# Hard-segment fraction of a cast polyurethane pad from its stoichiometry

## Problem

A hard pad for oxide polishing is cast from three feeds. Toluene diisocyanate, C₉H₆N₂O₂, first reacts with a polyether diol (the polyol) to give a prepolymer. The prepolymer is then cured with the diamine 4,4′-methylenebis(2-chloroaniline), C₁₃H₁₂Cl₂N₂.

**Recipe**

| Quantity | Symbol | Value |
|---|---|---|
| Molar ratio of NCO to OH groups in the prepolymer feed | $R$ | 2.2 |
| Number-average molar mass of the polyol | $M_P$ | 650 g/mol |
| Moles of diamine per mole of residual NCO pairs | $s$ | 0.95 |
| Mass of polyol in the batch | $m_P$ | 10 kg |

**Atomic masses**

| H | C | N | O | Cl |
|---|---|---|---|---|
| 1.008 amu | 12.011 amu | 14.007 amu | 15.999 amu | 35.45 amu |

**Premises**

- Each diisocyanate carries two NCO groups, each polyol two OH groups and each diamine two NH₂ groups. Each group reacts at most once.
- All OH groups react with NCO before the diamine is added. The diamine then reacts completely, with $s \le 1$.
- The feeds are dry and free of filler, and nothing evaporates.

**Convention.** The hard segment comprises all the diisocyanate and all the diamine. The soft segment is the polyol. The hard-segment fraction $w$ is the hard mass divided by the total polymer mass.

**Find**

1. the hard-segment fraction $w$;
2. the masses of diisocyanate and diamine for the batch, and the NCO content of the prepolymer;
3. the change of $w$ when $R$ or $s$ rises by 0.05;
4. the ratio $R$ that gives $w = {}$0.50 at the same $s$;
5. the value of the fraction if a diisocyanate that joins two polyols directly is counted as soft.

## Solution

### 1. The hard-segment fraction

**Count the groups.** Take one mole of polyol as the basis. It brings 2 mol of OH. The definition of $R$ then requires $2R$ mol of NCO, and since each diisocyanate carries two such groups,

$$n_D = R \ \text{mol of diisocyanate per mole of polyol}.$$

The 2 mol of OH consume 2 mol of NCO. What remains is $2R-2$ mol of NCO groups, or $R-1$ mol of NCO pairs. A "pair" is a unit of counting: its two groups need not sit on the same molecule. By the definition of $s$,

$$n_C = s(R-1) \ \text{mol of diamine per mole of polyol}.$$

One diamine has two NH₂ groups and one pair has two NCO groups, so $s$ is also the ratio of NH₂ groups to residual NCO groups.

**Convert to mass.** An NCO group adds to OH to form a urethane link, and to NH₂ to form a urea link. Both reactions are additions that release no molecule, so the polymer has the mass of its feeds. With $M_D$ and $M_C$ for the molar masses of diisocyanate and diamine, the hard mass per mole of polyol is

$$H = R M_D + s(R-1) M_C .$$

The soft mass per mole of polyol is $M_P$. Therefore

$$\boxed{\,w = \frac{H}{H+M_P} = \frac{R M_D + s(R-1)M_C}{R M_D + M_P + s(R-1)M_C}\,}$$

**Molar masses.** Multiplying the mass of one molecule by the Avogadro constant $N_A$ gives

$$M_D = N_A\,(9m_\text{C} + 6m_\text{H} + 2m_\text{N} + 2m_\text{O}),$$

$$M_C = N_A\,(13m_\text{C} + 12m_\text{H} + 2m_\text{Cl} + 2m_\text{N}),$$

where $m_\text{C}$, $m_\text{H}$ and so on are the atomic masses. The results are $M_D = {}$174.16 g/mol and $M_C = {}$267.15 g/mol.

**Insert the recipe.** Per mole of polyol:

| Contribution | Expression | Mass per mole of polyol |
|---|---|---|
| Diisocyanate | $R M_D$ | 383.15 g/mol |
| Diamine | $s(R-1)M_C$ | 304.55 g/mol |
| Hard segment | $H$ | 687.70 g/mol |
| Soft segment | $M_P$ | 650 g/mol |
| Polymer | $H+M_P$ | 1337.70 g/mol |

The units g/mol cancel in the quotient, which gives

$$w = 0.5141.$$

### 2. Batch masses and NCO content

The batch contains $n_P = m_P/M_P = {}$15.38 mol of polyol. Since $M_P$ is a number average, this quotient holds for a polyol with a distribution of chain lengths too. The other two charges follow from the mole ratios of part 1:

$$m_D = R\,n_P M_D, \qquad m_C = s(R-1)\,n_P M_C .$$

| Feed | Amount | Mass |
|---|---|---|
| Polyol | 15.38 mol | 10.000 kg |
| Diisocyanate | 33.85 mol | 5.895 kg |
| Diamine | 17.54 mol | 4.685 kg |
| Total | | 20.580 kg |

The hard mass is $m_D+m_C = {}$10.580 kg. Divided by the total, it returns $w = {}$0.5141, in agreement with part 1.

The NCO content $x$ is the mass of unreacted NCO groups divided by the mass of prepolymer. Per mole of polyol there are $2(R-1)$ mol of such groups, in a prepolymer mass of $R M_D + M_P$. With $M_\text{NCO} = {}$42.02 g/mol, the sum of the masses of N, C and O,

$$x = \frac{2(R-1)M_\text{NCO}}{R M_D + M_P}.$$

For this recipe $x$ is 9.76 percent by mass.

The same quantity fixes the diamine charge. A mass $m_D+m_P$ of prepolymer holds $x(m_D+m_P)/M_\text{NCO}$ mol of NCO, which is half as many moles of pairs. Hence

$$m_C = \frac{s\,x\,(m_D+m_P)\,M_C}{2M_\text{NCO}} .$$

With $m_D + m_P = {}$15.895 kg this gives 4.685 kg, the diamine mass in the table.

### 3. Sensitivity to the two ratios

Both $R$ and $s$ enter $w$ through $H$. Differentiating $w = H/(H+M_P)$ at fixed $M_P$ gives

$$\frac{dw}{dH} = \frac{M_P}{(H+M_P)^2}.$$

The partial derivatives of $H$ are $\partial H/\partial R = M_D + sM_C$ and $\partial H/\partial s = (R-1)M_C$. By the chain rule,

$$\frac{\partial w}{\partial R} = \frac{M_P\,(M_D+sM_C)}{(H+M_P)^2}, \qquad
\frac{\partial w}{\partial s} = \frac{M_P\,(R-1)M_C}{(H+M_P)^2}.$$

Numerator and denominator both have the unit (g/mol)², so the derivatives are pure numbers. The table compares the first-order change, derivative times step, with the difference found by evaluating $w$ again.

| Step | Derivative | First-order change of $w$ | Re-evaluated change of $w$ |
|---|---|---|---|
| $R$ rises by 0.05 | 0.1554 | 0.0078 | 0.0077 |
| $s$ rises by 0.05 | 0.1164 | 0.0058 | 0.0058 |

For this recipe, a step in $R$ moves the hard-segment fraction more than an equal step in $s$ does, because $M_D+sM_C$ is larger than $(R-1)M_C$.

### 4. The ratio for a target fraction

Solving $w = H/(H+M_P)$ for the hard mass gives

$$H = \frac{w}{1-w}\,M_P .$$

Set this equal to $R M_D + s(R-1)M_C = R(M_D+sM_C) - sM_C$ and solve for $R$:

$$R = \frac{\dfrac{w}{1-w}\,M_P + sM_C}{M_D + sM_C}.$$

Every term in the numerator and denominator is in g/mol, so $R$ is a pure number. For $w = {}$0.50 and $s = {}$0.95,

$$R = 2.112.$$

This satisfies the condition $R>1$. For the same 10 kg of polyol, the charges become 5.659 kg of diisocyanate and 4.341 kg of diamine. Their sum equals the polyol mass, as a fraction of one half demands.

### 5. The other counting convention

Some diisocyanates have both NCO groups bound to polyols. Such a unit has no diamine next to it. To count these units, add one premise: the two NCO groups of a diisocyanate react independently and with equal probability.

Of the $2R$ mol of NCO groups, 2 mol react with OH. A given NCO group is therefore bound to a polyol with probability $1/R$, and both groups of one diisocyanate are so bound with probability $1/R^2$. Among $R$ mol of diisocyanate this makes

$$R\cdot\frac{1}{R^2} = \frac{1}{R}\ \text{mol of direct links per mole of polyol}.$$

The number is set in the prepolymer step and does not depend on $s$. Moving the mass $M_D/R$ from the hard to the soft side leaves the total unchanged:

$$w' = \frac{H - M_D/R}{H+M_P} = 0.4549.$$

The two conventions thus differ by 0.0592 for one and the same polymer. A stated hard-segment fraction needs its convention beside it.

The hard-segment fraction in both conventions is plotted against $R$, with $s = {}$0.95 and $M_P = {}$650 g/mol held fixed. The curves are furthest apart at $R = 1$, where every diisocyanate is a direct link and $w'$ is zero, and they draw together as $R$ rises.

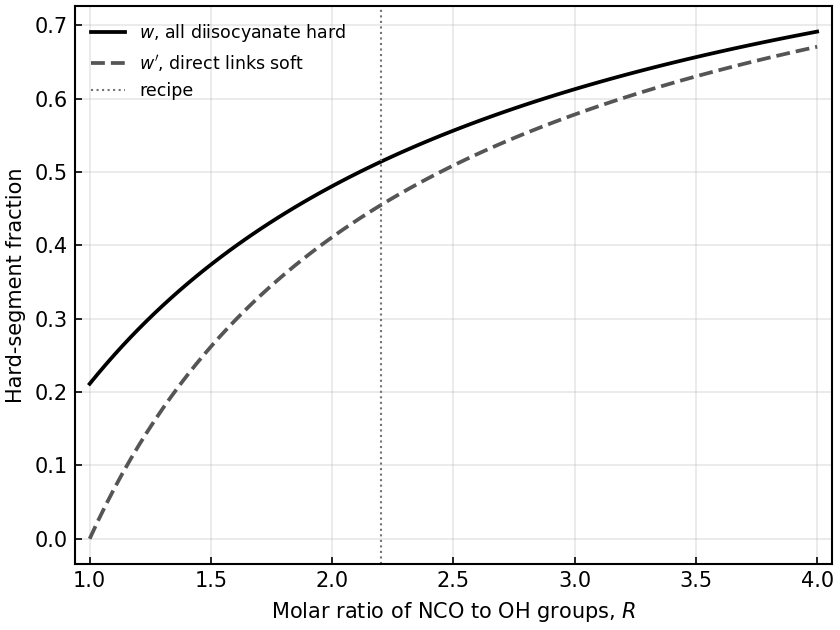

**Check by following the chain.** Let $s=1$, with all groups reacted and no rings made of diisocyanate and diamine alone. Leave a polyol and step onto the diisocyanate bound to it. Its far NCO group leads to another polyol with probability $1/R$. Otherwise it leads through a diamine to a further diisocyanate, where the same choice is repeated. A hard segment with $n$ diamines has $n+1$ diisocyanates and occurs with probability

$$p_n = \frac{1}{R}\left(1-\frac{1}{R}\right)^n, \qquad n = 0, 1, 2, \dots$$

The mean of $n$ over this geometric distribution is $R-1$. Each hard segment has two polyol neighbours and each polyol has two hard-segment neighbours, so there is one hard segment per polyol. The mean hard mass per mole of polyol is

$$\sum_{n=0}^{\infty} p_n\,\big[(n+1)M_D + nM_C\big] = R M_D + (R-1)M_C ,$$

which is $H$ at $s=1$. The term $p_0 = 1/R$ is the number of direct links per polyol found above.

## Answers

| Quantity | Result |
|---|---|
| Hard-segment fraction, all diisocyanate counted as hard | 0.5141 |
| Diisocyanate charge | 5.895 kg |
| Diamine charge | 4.685 kg |
| NCO content of the prepolymer | 9.76 percent by mass |
| Change of $w$ when $R$ rises by 0.05 | 0.0077 |
| Change of $w$ when $s$ rises by 0.05 | 0.0058 |
| $R$ for a hard-segment fraction of 0.50 | 2.112 |
| Fraction with direct links counted as soft | 0.4549 |